QUESTION

A disc-shaped wafer carries a thin conducting seed of sheet resistance Rs. The seed lies under an insulating mask with many small openings, in which separate metal pillars are plated. The open fraction of the surface is q everywhere. The seed is contacted all along its rim, at radius R. The plating reaction has the polarisation resistance r, referred to open area.

(a) Derive the equation for the current density in the openings. [4 marks]
(b) Solve it and find the ratio of pillar height at the rim to pillar height at the centre. [6 marks]
(c) Find the relative height excess for a small argument, with bounds on the remainder. [3 marks]
(d) Relate the profile to the mean current density and find the voltage along the seed. [3 marks]
(e) Find the open fraction that meets a prescribed height excess. [4 marks]
(f) Evaluate the results for a patterned wafer with a thin cobalt seed. [5 marks]

PREMISES AND CONVENTIONS

P1. The pillar pitch is small compared with R and with the length λ defined in part (a). All fields are averages over many pillars, and ρ is the distance from the wafer centre.

P2. Rs is the averaged sheet resistance of the seed together with the pillar feet. It is uniform and stays constant during plating. The pillars remain separate, so the deposit forms no continuous film above the mask.

P3. The electrolyte resistance is neglected. The electrolyte potential φₛ therefore has one value over the whole wafer at any instant.

P4. The contact holds the seed at one potential φ_R along the whole rim. The pattern extends to the rim.

P5. The current density j is counted per open area and is positive when conventional current passes from the electrolyte into the metal, which is the plating direction. It depends linearly on the potential difference between electrolyte and seed:

j = a + (φₛ − φ)/r.   (1)

Here φ is the local seed potential. The constants a and r are the same in all openings, and r > 0 has the unit Ω cm². The line need not pass through the origin, so r may be the slope resistance about a working point. The law holds over the whole range of j on the wafer, and j is positive at the rim.

P6. Charging currents are neglected. All current through the openings is reaction current, and the current efficiency γ is uniform and constant.

P7. The openings have vertical walls and the pillars stay inside them, so the plated area of each pillar does not change with its height.

PART (a): THE EQUATION FOR THE CURRENT DENSITY [4 marks]

Let K be the sheet current density in the seed, a vector with the unit A/cm. Ohm's law for the sheet is

K = −∇φ/Rs.   (2)

Take any patch of the wafer that contains many pillars. Current enters the patch through its openings and leaves it sideways through the seed. An area element dA contains the open area q dA and receives the current q j dA. In the quasi-steady state of P6 no charge accumulates, so the outflow through the boundary of the patch equals the integral of q j over the patch. By the divergence theorem, and because the patch is arbitrary,

∇·K = q j.   (3)

Inserting (2) into (3), with Rs uniform, gives

∇²φ = −q Rs j.   (4)

The negative sign states that the seed potential has its high side in the interior: conventional current flows outward to the rim contact.

Now apply the Laplacian to (1). The quantities a and φₛ do not depend on position, so they drop out:

∇²j = −∇²φ/r.   (5)

Combining (4) and (5),

∇²j = j/λ², with λ = √(r/(q Rs)).   (6)

The unit of r/Rs is cm², so λ is a length. The offset a does not appear in (6). The equation for j is therefore the same whether the line (1) passes through the origin or is a tangent at a working point.

PART (b): SOLUTION AND HEIGHT RATIO [6 marks]

Boundary condition. On the rim φ = φ_R, so (1) gives j the single value j_R = a + (φₛ − φ_R)/r along the whole rim.

Uniqueness. Suppose two smooth functions satisfy (6) on the disc and have the same rim value. Their difference w satisfies ∇²w = w/λ² and vanishes on the rim. Multiply by w, integrate over the disc and use the divergence theorem. The rim term vanishes, and

∫ |∇w|² dA + ∫ w²/λ² dA = 0.   (7)

Both integrands are non-negative, so w = 0 everywhere. One smooth solution that takes the value j_R on the rim is therefore the solution, and it is enough to construct it.

Construction. Try a function of ρ alone, written as a series in even powers:

f(ρ) = Σ cₖ ρ²ᵏ, k = 0, 1, 2, …, with c₀ = 1.   (8)

For a function of ρ the Laplacian is (1/ρ) d/dρ (ρ df/dρ). Applied to one power it gives

∇²ρ²ᵏ = 4k² ρ²ᵏ⁻².   (9)

Equating the coefficients of ρ²ᵏ on both sides of (6) yields

4(k + 1)² cₖ₊₁ = cₖ/λ².   (10)

Starting from c₀ = 1, repeated use of (10) gives

cₖ = 1/[(k!)² (4λ²)ᵏ].   (11)

The ratio of successive terms is ρ²/[4λ²(k + 1)²]. It tends to zero for every ρ, so the series converges everywhere and may be differentiated term by term. It is the series of the modified Bessel function of order zero:

f(ρ) = I₀(ρ/λ), where I₀(x) = Σ (x²/4)ᵏ/(k!)².   (12)

This function is smooth on the disc, including the centre, because it is a power series in ρ². Scaling it to the rim value gives the solution

j(ρ) = j_R I₀(ρ/λ)/I₀(R/λ).   (13)

Since I₀(0) = 1, the centre value is j(0) = j_R/I₀(R/λ). With the dimensionless argument

X = R/λ = R √(q Rs/r),   (14)

the ratio of the current densities is

j(R)/j(0) = I₀(X).   (15)

From current to height. Let V be the molar volume of the deposit, n the number of electrons per deposited atom and F the Faraday constant. By Faraday's law, with P6 and P7, the height after the plating time t is

h(ρ) = [γV/(nF)] ∫₀ᵗ j(ρ, t′) dt′.   (16)

The applied potential, and with it j_R, may change with time. The argument X contains R, q, Rs and r, which are constant. At each instant j(R, t′) = I₀(X) j(0, t′), so the constant factor I₀(X) comes out of the integral. The prefactor of (16) cancels, and

h(R)/h(0) = I₀(X) = I₀(R √(q Rs/r)).   (17)

All terms after the first in (12) are positive for x > 0. The pillars are therefore taller at the rim than at the centre, and the height rises steadily with ρ. The ratio is independent of the total current and of the plating time under the stated premises.

PART (c): SMALL ARGUMENT [3 marks]

Define the relative excess δ = h(R)/h(0) − 1 and the abbreviation

u = X²/4 = q Rs R²/(4r).   (18)

The series in (12) then reads

δ = u + u²/4 + u³/36 + … = Σ uᵏ/(k!)², k = 1, 2, 3, …   (19)

Dividing by u and letting u tend to zero gives δ/u → 1. The leading result is

δ ≈ u = q Rs R²/(4r).   (20)

The remainder can be bounded. All omitted terms are positive, so δ − u is at least its first term u²/4. For an upper bound, note that (k!)² equals 4 at k = 2 and that each further step multiplies it by at least 9. Hence (k!)² ≥ 4·9ᵏ⁻² for k ≥ 2. Summing the resulting geometric series gives, for 0 < u < 9,

u/4 ≤ (δ − u)/u ≤ u/[4(1 − u/9)].   (21)

The leading result (20) thus lies below the full excess, and its deficit, measured relative to u, begins as u/4.

PART (d): MEAN CURRENT DENSITY AND SEED VOLTAGE [3 marks]

Let j̄ be the total current divided by the total open area qπR². Because q is uniform,

j̄ = (2/R²) ∫₀ᴿ j(ρ) ρ dρ.   (22)

In radial form (6) reads ρ j = λ² d/dρ(ρ dj/dρ), so the integral equals λ²R times the slope dj/dρ at the rim. Write I₁(x) for the derivative of I₀(x), which is the modified Bessel function of order one. The slope at the rim is j(0) I₁(X)/λ, and therefore

j̄ = j(0)·2I₁(X)/X.   (23)

Solving for the centre value and using (15) for the rim value,

j(0)/j̄ = X/[2I₁(X)], j(R)/j̄ = X I₀(X)/[2I₁(X)].   (24)

By (16), the pillar heights relative to the mean height have these same ratios.

For small u, differentiation of (12) gives 2I₁(X)/X = 1 + u/2 + u²/12 + …. To first order the rim pillars are then higher than the mean by the fraction u/2, and the centre pillars are lower by the same fraction. The two parts add up to the excess u of (20).

The voltage along the seed follows from (1). Subtracting its values at the centre and the rim removes a and φₛ:

φ(0) − φ(R) = r[j(R) − j(0)] = r j(0)[I₀(X) − 1].   (25)

The voltage is positive, in agreement with the outward flow of current found in part (a).

PART (e): CONTROL BY THE OPEN AREA [4 marks]

At fixed Rs, r and R, equation (18) makes u proportional to q. A smaller open fraction collects less current per wafer area at the same current density in the openings. The seed then carries less current, and the potential differences along it shrink.

The sensitivity follows by differentiating δ = I₀(X) − 1 with respect to q. Since X is proportional to √q, dX/dq = X/(2q), and

q dδ/dq = (X/2) I₁(X) = Σ k uᵏ/(k!)², k = 1, 2, 3, …   (26)

Each term of this sum is at least as large as the corresponding term of (19). Hence (q/δ) dδ/dq ≥ 1: a small relative reduction of q lowers δ by at least the same relative amount, to first order in the reduction.

Now prescribe an excess δₜ > 0. The function I₀ rises steadily from 1 without bound, so there is one positive number Xₜ with

I₀(Xₜ) = 1 + δₜ.   (27)

Inverting (14) gives the corresponding open fraction

qₜ = r Xₜ²/(Rs R²).   (28)

If qₜ is less than 1, the excess stays within δₜ for every q ≤ qₜ. If the formula returns a value of 1 or more, every open fraction below 1 that satisfies the premises meets the requirement.

A bracket without Bessel functions follows from (21). Let uₜ = Xₜ²/4. From uₜ < δₜ,

qₜ < 4r δₜ/(Rs R²).   (29)

For δₜ < 9, the upper bound in (21) gives δₜ ≤ uₜ{1 + uₜ/[4(1 − uₜ/9)]}. The brace increases with uₜ, so replacing uₜ by the larger δₜ inside it preserves the inequality. Therefore

qₜ ≥ [4r δₜ/(Rs R²)] / {1 + δₜ/[4(1 − δₜ/9)]}.   (30)

An open fraction chosen equal to the right side of (30) meets the requirement. The right side of (29) exceeds the permitted value.

PART (f): PATTERNED WAFER WITH A THIN COBALT SEED [5 marks]

Data. The wafer diameter is 200 mm, so R = 100 mm, and the pillars occupy the open fraction q = 5 percent. The mean current density in the openings is set to 0.01 A/cm². The thin cobalt seed is represented by an assumed sheet resistance Rs = 5 Ω per square. The polarisation resistance is also assumed, r = 10 Ω cm². The results below belong to this model wafer.

Length and argument. Equation (6) gives λ = 63.2 mm, and (14) gives X = 1.58.

Height ratio. Equation (17) gives

h(R)/h(0) = I₀(1.58) = 1.73.

The rim pillars are 73.0 percent taller than the centre pillars.

Leading result. Equation (20) gives an excess of 62.5 percent. The difference between the full and the leading excess, divided by the leading excess, is 0.1675. It lies between the bounds 0.156 and 0.1679 of (21).

Profile. By (24), the centre pillars have 0.742 times the mean height and the rim pillars 1.28 times the mean height. The current density in the openings runs from 0.00742 A/cm² at the centre to 0.0128 A/cm² at the rim. This is the range over which P5 requires the linear law.

Seed voltage. Equation (25) gives φ(0) − φ(R) = 0.0542 V.

Permitted open fraction. Let the rim pillars be at most 10 percent taller than the centre pillars. Equation (27) has the root Xₜ = 0.625, and (28) gives

qₜ = 0.781 percent.

The pattern with 5 percent open area exceeds this limit. With Rs, r and R unchanged, its open fraction would have to be divided by at least 6.40 to meet the height requirement.

How does the height excess δ grow with the open fraction q, and where does it reach the permitted value? The plot shows the full excess I₀(X) − 1 and the leading result u, with Rs = 5 Ω per square, r = 10 Ω cm² and R = 100 mm held fixed. The full curve reaches the permitted 10 percent at qₜ = 0.781 percent, where the leading result is still close to it, and rises further above the straight line as q increases.

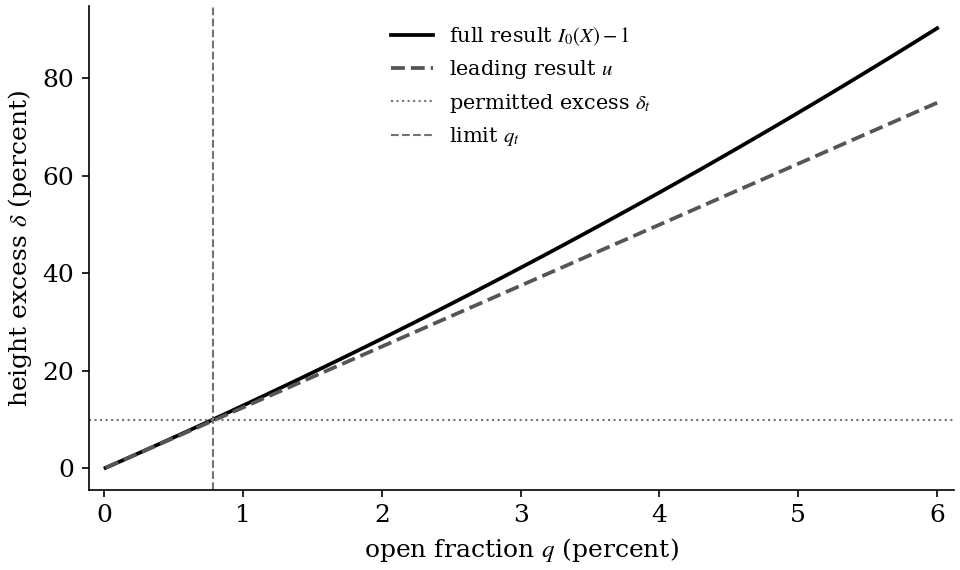

